\section*{Hermite chaos expansion of a leakage current with random threshold}

\textbf{Lecturer.} Take a model bulk silicon n-channel MOSFET in subthreshold, at fixed terminal voltages and fixed temperature $T$. Its threshold voltage $V_T$ differs from device to device. The premises are an exponential current law and a normally distributed threshold with mean $\bar V_T$ and standard deviation $\sigma>0$:
\begin{equation}
I=I_0\exp\!\left(-\frac{V_T-\bar V_T}{mU_T}\right),\qquad U_T=\frac{k_BT}{q}.
\label{eq:law}
\end{equation}
Here $q$ is the elementary charge and $m$ is the slope factor, the same for all devices. The prefactor $I_0>0$ is the current of a device whose threshold equals $\bar V_T$. Define
\begin{equation}
\xi=-\frac{V_T-\bar V_T}{\sigma},\qquad a=\frac{\sigma}{mU_T}>0,\qquad I=I_0e^{a\xi}.
\label{eq:a}
\end{equation}
Then $\xi$ is a standard normal variable.

\textbf{Student.} Why the minus sign in $\xi$? I would have used $(V_T-\bar V_T)/\sigma$.

\textbf{Lecturer.} Both variables are standard normal, because the normal density is even. With my choice a positive $\xi$ means a low threshold and a large current. With yours, $a$ becomes $-a$, and the coefficients of odd order change sign. The variance will contain $a$ through $a^2$, so it is the same for both.

\textbf{Student.} A normal threshold can take any real value. For some of those values the transistor is no longer in subthreshold.

\textbf{Lecturer.} That is why \eqref{eq:law} is a premise for all real $\xi$. What we prove is a statement about that law. Now the claim. Write $E[\cdot]$ for the average over $\xi$, and $He_n$ for the Hermite polynomials that belong to the density $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$:
\begin{equation}
He_n(x)=(-1)^n\,\frac{1}{\varphi(x)}\,\frac{d^n\varphi}{dx^n}.
\label{eq:rod}
\end{equation}
The first four are $1$, $x$, $x^2-1$ and $x^3-3x$. The expansion of the current, cut after order $p\ge 0$, is
\begin{equation}
I_p=\sum_{n=0}^{p}c_n\,He_n(\xi),\qquad c_n=I_0\,e^{a^2/2}\,\frac{a^n}{n!},
\label{eq:coef}
\end{equation}
and the fraction of the variance that it misses is
\begin{equation}
r_p=\frac{\operatorname{Var}I-\operatorname{Var}I_p}{\operatorname{Var}I}
=\frac{\displaystyle\sum_{n=p+1}^{\infty}a^{2n}/n!}{e^{a^2}-1}.
\label{eq:frac}
\end{equation}

\textbf{Student.} The Taylor series of $e^{a\xi}$ has the coefficients $a^n/n!$. Where does $e^{a^2/2}$ come from?

\textbf{Lecturer.} The Taylor series multiplies powers $\xi^n$, and this one multiplies $He_n(\xi)$. Look at order one. The Taylor polynomial $I_0(1+a\xi)$ has the mean $I_0$. The mean of $I$ itself will turn out to be $I_0e^{a^2/2}$, which is $c_0$. I'll derive the claim twice, so that you needn't trust a single chain of steps.

\subsection*{First derivation: projection and integration by parts}

\textbf{Lecturer.} Let $f$ be a smooth function which, with its derivatives, grows no faster than a polynomial times $e^{b|x|}$ for some constant $b$. Insert \eqref{eq:rod} into the average of $f\,He_n$ and integrate by parts $n$ times:
\begin{equation}
E[f(\xi)He_n(\xi)]=(-1)^n\int_{-\infty}^{\infty}f\,\frac{d^n\varphi}{dx^n}\,dx
=\int_{-\infty}^{\infty}\frac{d^nf}{dx^n}\,\varphi\,dx=E[f^{(n)}(\xi)].
\label{eq:parts}
\end{equation}

\textbf{Student.} You dropped $n$ boundary terms.

\textbf{Lecturer.} Each one is a derivative of $f$ times a derivative of $\varphi$. The second factor is a polynomial times $e^{-x^2/2}$, so under the growth condition the product tends to zero at both ends. The $n$ minus signs from the integrations cancel $(-1)^n$.

\textbf{Student.} To use \eqref{eq:parts} for coefficients you need orthogonality.

\textbf{Lecturer.} It follows from the same formula. Differentiate $\varphi^{(n)}=(-1)^nHe_n\varphi$ once more and use $\varphi'=-x\varphi$. This gives
\begin{equation}
He_{n+1}(x)=x\,He_n(x)-He_n'(x).
\label{eq:rec}
\end{equation}
Since $He_0=1$, induction shows that $He_n$ is a polynomial of degree $n$ with leading coefficient 1. Now put $f=He_k$ with $k\le n$ into \eqref{eq:parts}. The $n$-th derivative of $He_k$ is zero for $k<n$ and equals $n!$ for $k=n$. Hence
\begin{equation}
E[He_k(\xi)He_n(\xi)]=n!\,\delta_{kn}.
\label{eq:orth}
\end{equation}

\textbf{Student.} So the coefficient is $c_n=E[I\,He_n]/n!$, provided that the expansion exists.

\textbf{Lecturer.} Existence rests on a theorem: the Hermite polynomials are complete in the space of functions that are square integrable with weight $\varphi$. We must check that $I$ belongs to this space. Completing the square gives, for any real $b$,
\begin{equation}
E[e^{b\xi}]=\frac{e^{b^2/2}}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-(x-b)^2/2}\,dx=e^{b^2/2}.
\label{eq:mgf}
\end{equation}
With $b=2a$ we see that $E[I^2]$ is finite, so the theorem applies. The $n$-th derivative of $I_0e^{ax}$ is $a^nI_0e^{ax}$. From \eqref{eq:parts}, and \eqref{eq:mgf} with $b=a$,
\begin{equation}
c_n=\frac{E[I\,He_n(\xi)]}{n!}=\frac{a^nI_0\,E[e^{a\xi}]}{n!}=I_0\,e^{a^2/2}\,\frac{a^n}{n!}.
\label{eq:c1}
\end{equation}

\textbf{Student.} That settles the coefficients. And the variance?

\textbf{Lecturer.} The polynomial $He_0=1$ carries the mean, and by \eqref{eq:orth} with $k=0$ every other $He_n$ averages to zero. Parseval's identity then gives the variance as a sum over orders from one upward:
\begin{equation}
\operatorname{Var}I=\sum_{n=1}^{\infty}n!\,c_n^2
=I_0^2e^{a^2}\sum_{n=1}^{\infty}\frac{a^{2n}}{n!}
=I_0^2e^{a^2}\left(e^{a^2}-1\right).
\label{eq:var1}
\end{equation}

\textbf{Student.} There was $(n!)^2$ in the denominator of $c_n^2$. One factor has gone.

\textbf{Lecturer.} The norm $n!$ from \eqref{eq:orth} cancelled it. The variance of $I_p$ is the same sum stopped at $n=p$. Subtract it from \eqref{eq:var1} and divide by \eqref{eq:var1}. The factor $I_0^2e^{a^2}$ cancels, and \eqref{eq:frac} remains.

\subsection*{Second derivation: generating function and direct moments}

\textbf{Student.} The first route leans on a completeness theorem that I haven't seen proved. Can you avoid it?

\textbf{Lecturer.} Yes, by starting from the exponential itself. Define
\begin{equation}
G(t,x)=e^{tx-t^2/2}=\frac{\varphi(x-t)}{\varphi(x)}.
\label{eq:gen}
\end{equation}
The second form follows by expanding $(x-t)^2$. Each derivative of $\varphi(x-t)$ with respect to $t$ is minus a derivative with respect to $x$. So the $n$-th $t$-derivative of $G$ at $t=0$ is $(-1)^n\varphi^{(n)}(x)/\varphi(x)$, which is $He_n(x)$ by definition \eqref{eq:rod}. For each $x$ the function $G$ is entire in $t$, so its Taylor series converges for all $t$:
\begin{equation}
G(t,x)=\sum_{n=0}^{\infty}\frac{t^n}{n!}\,He_n(x).
\label{eq:ser}
\end{equation}
The current is $I=I_0e^{a^2/2}G(a,\xi)$. Setting $t=a$ gives the coefficients \eqref{eq:coef} without a projection integral.

\textbf{Student.} That is convergence at each fixed $\xi$. A variance is an average over all $\xi$, so you can't just carry the series over.

\textbf{Lecturer.} Correct, so we compute the mean-square error of a finite sum. The tool is the average of two generating functions. Completing the square once gives
\begin{equation}
E[G(s,\xi)G(t,\xi)]=e^{-(s^2+t^2)/2}\,e^{(s+t)^2/2}=e^{st}.
\label{eq:two}
\end{equation}
Differentiate $n$ times with respect to $t$ and set $t=0$:
\begin{equation}
E[G(s,\xi)He_n(\xi)]=s^n.
\label{eq:one}
\end{equation}
Differentiate this $k$ times with respect to $s$ and set $s=0$. The right side becomes $n!$ for $k=n$ and zero otherwise, so \eqref{eq:orth} appears again, this time without integration by parts.

\textbf{Student.} You moved derivatives inside an integral over the whole line.

\textbf{Lecturer.} Let $s$ and $t$ range over a bounded interval. Every derivative of the integrand is then bounded by a polynomial in $|x|$ times $e^{b|x|}\varphi(x)$ with a fixed $b$. That bound is integrable, so dominated convergence permits the step. Now let
\begin{equation}
S_p=\sum_{n=0}^{p}\frac{a^n}{n!}\,He_n(\xi),\qquad I_p=I_0e^{a^2/2}S_p.
\label{eq:sp}
\end{equation}
Expand the squared error. The first term comes from \eqref{eq:two} with $s=t=a$, the cross term from \eqref{eq:one} with $s=a$, and the last term from orthogonality:
\begin{equation}
E[(G(a,\xi)-S_p)^2]=e^{a^2}-2\sum_{n=0}^{p}\frac{a^{2n}}{n!}+\sum_{n=0}^{p}\frac{a^{2n}}{n!}
=\sum_{n=p+1}^{\infty}\frac{a^{2n}}{n!}.
\label{eq:err}
\end{equation}
The right side is the tail of a convergent series, so it tends to zero as $p$ grows. Convergence in mean square is now proved for this current.

\textbf{Student.} But \eqref{eq:err} is a squared error, and the claim is about missing variance.

\textbf{Lecturer.} Here they agree. Equation \eqref{eq:one} with $n=0$ gives $E[G(a,\xi)]=1$, and orthogonality gives $E[S_p]=1$. Subtracting the squared means,
\begin{equation}
\operatorname{Var}G=e^{a^2}-1,\qquad \operatorname{Var}S_p=\sum_{n=1}^{p}\frac{a^{2n}}{n!}.
\label{eq:vars}
\end{equation}
The difference of the two is the tail in \eqref{eq:err}. Dividing it by $e^{a^2}-1$ gives \eqref{eq:frac}, since the common factor $I_0^2e^{a^2}$ cancels.

\subsection*{What the result says for a model transistor}

\textbf{Student.} Give me numbers. How high must $p$ be?

\textbf{Lecturer.} Take $T=$ 300 K, an assumed slope factor $m=$ 1.4 and an assumed threshold spread $\sigma=$ 40 mV. Then $a=$ 1.11. The mean current is 1.84 times $I_0$. For a calculation, write the missed fraction as a finite sum:
\begin{equation}
r_p=1-\frac{1}{e^{a^2}-1}\sum_{n=1}^{p}\frac{a^{2n}}{n!}.
\label{eq:finite}
\end{equation}
The table also has a column for an assumed spread of 80 mV, with $T$ and $m$ unchanged.

\begin{center}
\begin{tabular}{ccc}
order $p$ & $r_p$ at 40 mV & $r_p$ at 80 mV\\
\hline
1 & 0.489 & 0.963\\
2 & 0.178 & 0.872\\
3 & 0.0506 & 0.724\\
4 & 0.0118 & 0.543\\
5 & 0.00232 & 0.367
\end{tabular}
\end{center}

Each further order removes a positive term, so $r_p$ falls strictly with $p$. If the missed fraction is to stay below 0.01, the smaller spread needs $p=5$ and the larger one needs $p=11$.

\textbf{Student.} Does a larger spread raise $r_p$ at every fixed order, or just in your two columns?

\textbf{Lecturer.} At order zero $r_0=1$ for any spread. For $p\ge1$ set $\lambda=a^2$, and let $H$ be the retained sum from $1$ to $p$ and $Q$ the tail. Then $r_p=1/(1+H/Q)$. Divide $H$ and $Q$ by $\lambda^p$. The retained terms become $\lambda^{n-p}/n!$ with $n\le p$, and none of them grows with $\lambda$. The tail terms have $n>p$, and all of them grow. So $H/Q$ falls and $r_p$ rises strictly with $\lambda$. At fixed $m$ and $T$ it rises with $\sigma$.

Every curve in the plot climbs as the spread grows, and at each spread a higher order lies lower. The curves show $r_p$ against $\sigma$ for $p=1$ to $5$, with $T=$ 300 K and $m=$ 1.4 held fixed, and the horizontal line marks a missed fraction of 0.01.

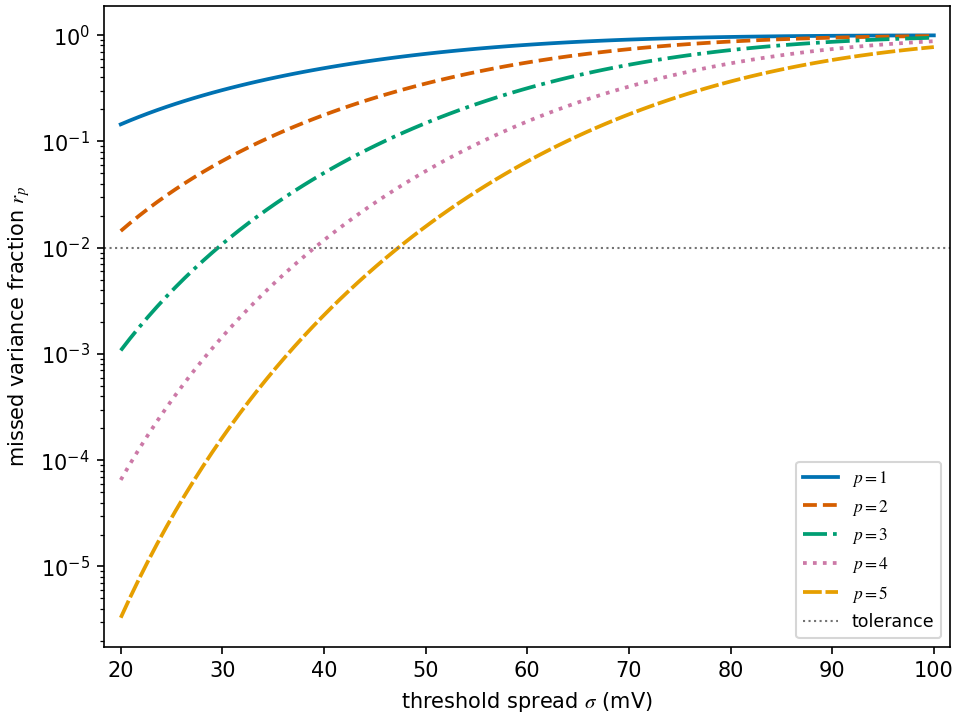

\textbf{Student.} And for a small spread?

\textbf{Lecturer.} The tail starts with $\lambda^{p+1}/(p+1)!$ and the denominator $e^\lambda-1$ starts with $\lambda$. Hence
\begin{equation}
\lim_{a\to0}\frac{r_p}{a^{2p}}=\frac{1}{(p+1)!}.
\label{eq:small}
\end{equation}

\textbf{Student.} Could another polynomial of degree $p$ do better than $I_p$?

\textbf{Lecturer.} Not in mean square. Let $g(\xi)$ be any polynomial of degree at most $p$. The error $I-I_p$ is orthogonal to $He_0,\dots,He_p$, hence to $I_p-g$, and so
\begin{equation}
E[(I-g)^2]=E[(I-I_p)^2]+E[(I_p-g)^2].
\label{eq:best}
\end{equation}
The last term is never negative. Being optimal in this sense doesn't make $I_p$ a positive current, though. At first order $I_1=I_0e^{a^2/2}(1+a\xi)$, which is negative for $\xi<-1/a$. At the smaller spread this happens with probability 0.183. A simulator that takes the logarithm of $I_1$ fails on those samples.

\subsection*{What each route assumes}

\textbf{Student.} Sum up what I have to accept in each case.

\textbf{Lecturer.} Both routes assume that $\xi$ is standard normal and that $I=I_0e^{a\xi}$ holds for all real $\xi$, with fixed $I_0$ and $a$.

The projection route further uses
\begin{itemize}
\item derivatives of $f$ that grow slowly enough for the boundary terms to vanish,
\item square integrability of the current under the normal density,
\item the completeness theorem for Hermite polynomials, and with it Parseval's identity.
\end{itemize}

The generating-function route further uses
\begin{itemize}
\item the exponential form of the current, which makes it a multiple of $G(a,\xi)$,
\item differentiation under the integral sign, justified by an integrable bound.
\end{itemize}
It takes no completeness theorem, because \eqref{eq:err} proves convergence.

\textbf{Student.} Suppose my current isn't exponential in $\xi$. Which route survives?

\textbf{Lecturer.} The first one. For a smooth, square-integrable $f$ that meets the growth condition, \eqref{eq:parts} gives the coefficients $c_n=E[f^{(n)}(\xi)]/n!$, and Parseval's identity gives the missed variance $\sum_{n>p}n!\,c_n^2$. The closed forms \eqref{eq:coef} and \eqref{eq:frac} came from $f^{(n)}=a^nf$, and that step belongs to the exponential law.